Landau-Lifshitz-Bloch equation and critical slowing in a model FePt grain

1. Premises and conventions

I write vectors in bold and their lengths in plain type. Fields are in tesla, k is the Boltzmann constant, and γ > 0 is the gyromagnetic ratio, with the sign convention that a free moment precesses as d𝐬/dt = −γ 𝐬×𝐆.

The grain is a set of identical classical moments of fixed size μ. The direction of one moment is the unit vector 𝐬, and its thermal average 𝐦 = ⟨𝐬⟩ is the same at every site. I use four premises.

(a) Mean field. Each moment has the energy −μ 𝐬·𝐆, where

𝐆 = 𝐁 + (J/μ) 𝐦,
𝐁 = B𝐳 − (D/μ)(𝐦 − m_z 𝐳).   (1)

Here J > 0 is the sum of the exchange couplings of one site, B ≥ 0 is a field applied along the easy axis 𝐳, and D > 0 is a uniaxial anisotropy energy in mean-field form.

(b) Drift. The direction of a moment drifts with the Landau-Lifshitz velocity

𝐯 = −γ 𝐬×𝐆 − γλ 𝐬×(𝐬×𝐆),   (2)

where λ > 0 is the coupling to the heat bath, taken as independent of T.

(c) Noise. The bath at temperature T adds isotropic rotational diffusion with a coefficient Dᵣ that does not depend on 𝐬. If 𝐆 is held fixed, the Boltzmann distribution is stationary.

(d) Closure. At each instant the distribution of 𝐬 is the one of largest entropy for the current 𝐦.

2. The Fokker-Planck equation

Let f(𝐬,t) be the probability density on the unit sphere, ∇ the gradient on that sphere, and dΩ its area element. Conservation of probability gives

∂f/∂t = −∇·𝐣,   𝐣 = 𝐯f − Dᵣ∇f.   (3)

To fix Dᵣ, I first rewrite the damping velocity:

−𝐬×(𝐬×𝐆) = 𝐆 − 𝐬(𝐬·𝐆) = ∇(𝐬·𝐆).

The last step holds because the gradient on the sphere is the tangential part of the ordinary gradient.

Now I insert f_B ∝ exp(μ𝐬·𝐆/kT), for which ∇f_B = (μ/kT) f_B ∇(𝐬·𝐆). The precession velocity is a rigid rotation, so it has no divergence. It is also perpendicular to ∇(𝐬·𝐆), so the precession flux of f_B has no divergence either. What remains of the flux is

(γλ − μDᵣ/kT) f_B ∇(𝐬·𝐆).

Stationarity requires its divergence to vanish. Multiplying that divergence by 𝐬·𝐆 and integrating by parts gives the bracket times −∫ f_B |∇(𝐬·𝐆)|² dΩ. This integral is positive for 𝐆 ≠ 0, so the bracket is zero:

Dᵣ = γλkT/μ.   (4)

3. The first moment

Take a fixed unit vector 𝐞. From (3), after one integration by parts,

d(𝐞·𝐦)/dt = ∫ 𝐣·∇(𝐞·𝐬) dΩ = ∫ 𝐞·𝐣 dΩ,

since 𝐣 is tangential. In the diffusion part I integrate by parts once more and use ∇²(𝐞·𝐬) = −2 𝐞·𝐬, which gives −2Dᵣ 𝐞·𝐦. As 𝐞 is arbitrary,

d𝐦/dt = −γ 𝐦×𝐆 + γλ[𝐆 − ⟨𝐬(𝐬·𝐆)⟩] − (2γλkT/μ) 𝐦.   (5)

The second moment ⟨𝐬(𝐬·𝐆)⟩ is unknown at this stage, so (5) needs the closure.

4. Closing the hierarchy

The distribution of largest entropy at given 𝐦 is

f = ξ exp(ξ 𝐧·𝐬)/(4π sinh ξ),   𝐧 = 𝐦/m,   (6)

with ξ ≥ 0 fixed by the length of 𝐦. With u = 𝐧·𝐬, the average of u over (6) gives the Langevin function:

m = L(ξ) = coth ξ − 1/ξ.   (7)

The second moment along 𝐧 is ⟨u²⟩ = 1 − 2m/ξ. The two directions perpendicular to 𝐧 are equivalent and share the rest, so each has the second moment m/ξ. The mixed moments vanish by symmetry about 𝐧.

I split 𝐆 into G_∥𝐧 + 𝐆_⊥. Then

𝐆 − ⟨𝐬(𝐬·𝐆)⟩ = (2m/ξ) G_∥ 𝐧 + (1 − m/ξ) 𝐆_⊥.   (8)

The last term of (5) can be put in the same form as the parallel part:

(2γλkT/μ) 𝐦 = 2γλ (m/ξ)(kTξ/μ) 𝐧.

The exchange field is parallel to 𝐦. It therefore drops out of 𝐦×𝐆 and of 𝐆_⊥, and adds Jm/μ to G_∥. I collect the longitudinal internal terms in

g(m) = [Jm − kTξ(m)]/μ,   𝐁_eff = 𝐁 + g(m)𝐧,   (9)

where ξ(m) is the inverse of (7). Since 𝐁_⊥ = −𝐦×(𝐦×𝐁)/m², equation (5) becomes the Landau-Lifshitz-Bloch equation

d𝐦/dt = −γ 𝐦×𝐁_eff + γα_∥ (𝐦·𝐁_eff)𝐦/m² − γα_⊥ 𝐦×(𝐦×𝐁_eff)/m²,   (10)

α_∥ = 2λm/ξ,   α_⊥ = λ(1 − m/ξ).   (11)

Up to here I have used premises (a) to (d) and no expansion. The second term of (10) changes the length of 𝐦, and the other two turn it.

5. Equilibrium

For 𝐦 along 𝐳 the anisotropy field vanishes. Equilibrium then requires B + g(m) = 0, that is

kTξₑ = μB + Jmₑ,   mₑ = L(ξₑ).   (12)

I need to know how L(ξ)/ξ varies. Direct algebra gives

ξ sinh²ξ (L − ξL′) = (ξ/2) sinh 2ξ − cosh 2ξ + 1 + ξ²
= Σ (2n − 4)(2ξ)²ⁿ/[4(2n)!],   n = 3, 4, 5, …   (13)

The terms with n = 1 and n = 2 cancel, and every remaining term is positive. Hence L/ξ > L′ for ξ > 0, and L/ξ falls steadily. From the limits of L, it falls from 1/3 at ξ = 0 towards 0.

At B = 0 a nonzero solution of (12) needs L/ξ = kT/J. There is one such solution when kT/J < 1/3 and none otherwise. The Curie temperature is therefore

Tc = J/(3k).   (14)

6. The damping parameters

I take B = 0 and expand about equilibrium to first order.

Below Tc, (12) and (14) give mₑ/ξₑ = T/(3Tc). The fields multiplied by α_∥ and α_⊥ in (10) both vanish at equilibrium, so to first order I may put the equilibrium values into (11):

T < Tc:   α_∥ = 2λT/(3Tc),   α_⊥ = λ[1 − T/(3Tc)].   (15)

Above Tc the equilibrium is m = 0, where m/ξ tends to 1/3. Hence

T > Tc:   α_∥ = α_⊥ = 2λ/3.   (16)

Both pairs meet at Tc. The temperature dependence of (15) ends there because it came from the ratio mₑ/ξₑ of the ordered state. With equal coefficients the two damping terms of (10) add up to (2γλ/3)𝐁_eff, so no direction of 𝐦 is singled out by the damping coefficient.

7. The longitudinal time

Now let 𝐦 stay along 𝐳 and change its length. Equation (10) reduces to

dm/dt = γα_∥(m)[B + g(m)].   (17)

I put m = mₑ + δm. The bracket vanishes at equilibrium, so the variation of α_∥ does not enter at first order:

d(δm)/dt = γα_∥ g′(mₑ) δm.

Differentiating the equilibrium condition B + g(mₑ) = 0 with respect to B gives g′(mₑ) = −1/χ_∥, where χ_∥ = dmₑ/dB, in 1/T, is the longitudinal susceptibility. The deviation decays as exp(−t/τ_∥) with

τ_∥ = χ_∥/(γα_∥).   (18)

From (9), with dξ/dm = 1/L′,

1/χ_∥ = [kT/L′(ξₑ) − J]/μ.   (19)

This is positive in an ordered or field-polarised state, because (12) gives kT/J ≥ mₑ/ξₑ, and mₑ/ξₑ > L′ by (13). For B = 0 and T > Tc it is positive because L′(0) = 1/3. At any fixed B, equation (18) holds with α_∥ = 2λmₑ/ξₑ.

For B = 0 the internal field can be written near equilibrium as

T < Tc:   g(m) ≈ (m/2χ_∥)(1 − m²/mₑ²),
T > Tc:   g(m) ≈ −m/χ_∥.   (20)

Each form has the correct zero and the correct slope −1/χ_∥ at equilibrium, which is what first order requires.

8. Critical slowing at zero field

Above Tc, L′(0) = 1/3 turns (19) into χ_∥ = μ/[3k(T − Tc)]. With (16),

T > Tc:   τ_∥ = μ/[2γλk(T − Tc)].   (21)

Below Tc I set ε = 1 − T/Tc and use L = ξ/3 − ξ³/45 + …. The equilibrium condition 3L/ξ = 1 − ε gives ξₑ² = 15ε to leading order, and then L′ = 1/3 − ξₑ²/15 = 1/3 − ε. Inserted in (19),

1/χ_∥ = (kTc/μ)[(1 − ε)/(1/3 − ε) − 3] → 6kTc ε/μ.

Since α_∥ → 2λ/3 at Tc,

T → Tc from below:   τ_∥ → μ/[4γλk(Tc − T)].   (22)

The longitudinal time diverges as 1/|T − Tc| on both sides, with an amplitude twice as large above Tc as below. The divergence comes from χ_∥, since α_∥ stays finite.

The transverse motion behaves differently. For 𝐦 = mₑ𝐳 + 𝛅 with a small 𝛅 perpendicular to 𝐳, the part of 𝐁 perpendicular to 𝐦 is −(B/mₑ + D/μ)𝛅 to first order. Below Tc and at B = 0 the transverse deviation therefore decays at the rate γα_⊥D/μ. This tends to 2γλD/(3μ) at Tc, which is finite for D > 0.

9. The write field removes the divergence

At T = Tc and B > 0, inverting the series of L gives ξ = 3m + 9m³/5 + …. The terms linear in m cancel in (12), and to leading order for small μB/kTc

μB = (9/5) kTc mₑ³,   mₑ = [5μB/(9kTc)]^(1/3).   (23)

Differentiation gives χ_∥ = 5μ/(27kTc mₑ²). With α_∥ → 2λ/3,

T = Tc:   τ_∥ = 5μ/(18γλkTc mₑ²),   (24)

which is proportional to B^(−2/3). A nonzero write field thus keeps the longitudinal time finite at Tc.

10. Illustration: a grain near Tc in heat-assisted recording

I take a model FePt grain with assumed parameters: Tc = 700 K, a moment of μ = 3 Bohr magnetons per site, λ = 0.1, and a g factor of 2, so that γ = 1.76 × 10¹¹ rad/(s T). The times below belong to this model.

First the field is off. At 20 K below Tc, (12) gives mₑ = 0.216, and (15) gives α_∥ = 0.0648 and α_⊥ = 0.0676. I get τ_∥ below Tc from (18) and (19) with the full Langevin function, and above Tc from (21):

Distance from Tc: 20 K
   below: τ_∥ = 1.41 ps
   above: τ_∥ = 2.86 ps

Distance from Tc: 5 K
   below: τ_∥ = 5.71 ps
   above: τ_∥ = 11.5 ps

On both sides the time grows as the grain comes closer to Tc, and at each distance it is longer above Tc than below.

Then I switch on a write field of 1 T along the easy axis and hold the grain at Tc. Solving (12) numerically gives mₑ = 0.116, and (18) gives τ_∥ = 3.31 ps. The leading-order formula (24) gives 3.32 ps. In this model the write field replaces the zero-field divergence at Tc by a time of a few picoseconds.

The distance |T − Tc| is varied on both sides of Tc in the figure, which shows τ_∥ without a field and with a write field of 1 T, for fixed Tc = 700 K, μ = 3 Bohr magnetons and λ = 0.1. Without a field both curves keep rising towards Tc, while with the field they level off at the common value for T = Tc. The longest time in the field is reached slightly above Tc, where the upper of these two curves has a maximum.

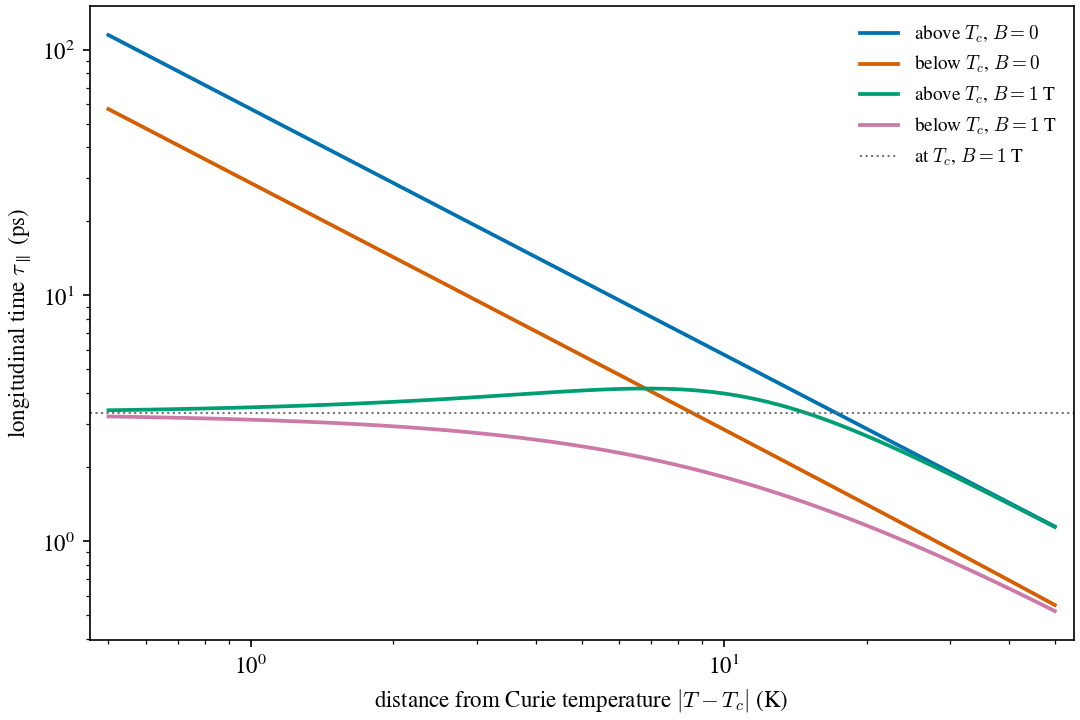

